Hi Nilufar,

You asked whether the humps on either side of the central peak belong in the density of states, since the electron count from the same run looks fine. Leave them out. Keep the 12 × 12 mesh, but replace the Gaussian sum with the triangle method. Both panels below are for our model band, a square lattice with hopping only between nearest neighbours.

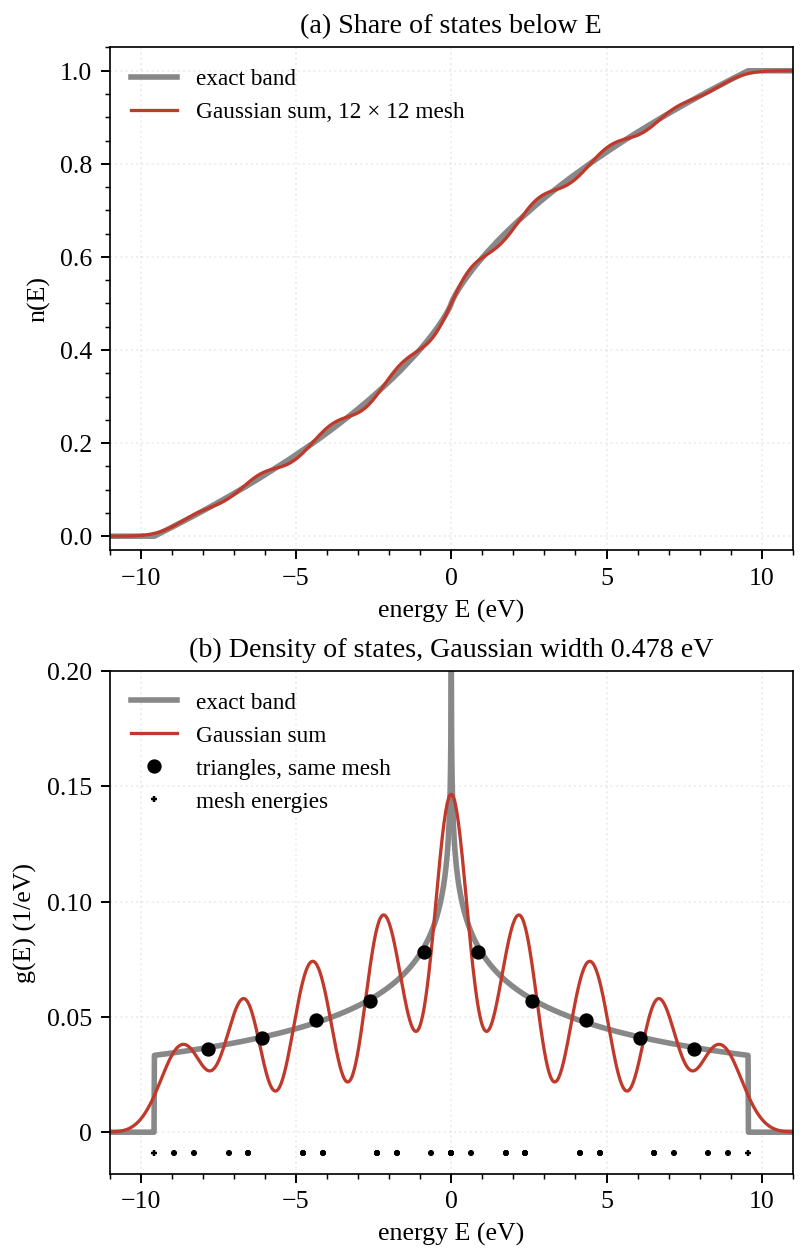

Most people expect that if the count $n(E)$, the share of states below energy $E$, is right, its slope $g(E)$, the density of states, must be right too. The dip near 3.3 eV in panel (b) shows how far that can fail. The red curve runs below the grey one from about 2.8 to 3.9 eV, and at the deepest point it is about 0.03 per eV too low, a loss of more than half. Treat the missing area as a rounded arch, two thirds of width times depth:

$$\tfrac{2}{3}\times 1.1\ \text{eV}\times 0.03\ \text{eV}^{-1}\approx 0.02$$

So this large error in $g$ shifts the count by only about 0.02. Now follow the red line in panel (a) across the same energies: it starts on one side of the grey line and ends on the other. That slight crossing is the whole dip. The next hump pays the missing states back, so the error in the count never builds up.

The small marks along the bottom of panel (b) show where the humps come from. They are the band energies at the mesh points, and they come in clusters. Look at what lies under the 3.3 eV dip, then under the hump to its right. The Gaussians, 0.478 eV wide, are too narrow to bridge the gaps, so the red curve is drawing our choice of mesh.

Please don't try to sharpen the result with a narrower Gaussian. At the ten energies of the black dots, cutting the width to a quarter roughly doubles the typical error, because the separate mesh energies then stand out even more.

The black dots use exactly the same mesh points. The triangle method lets the energy vary linearly between neighbouring points, which fills the gaps with the states that belong there. Compare the dots with the grey curve and you'll see why I wouldn't pay for a finer mesh at those energies.

The central peak is the one to keep. It comes from saddle points of the band, where the energy rises in one direction and falls in the other, and in the exact band it grows without limit. Just don't quote the height of the red peak, which depends on the mesh and the Gaussian width.

Best,
Tomasi

A run of the calculation behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
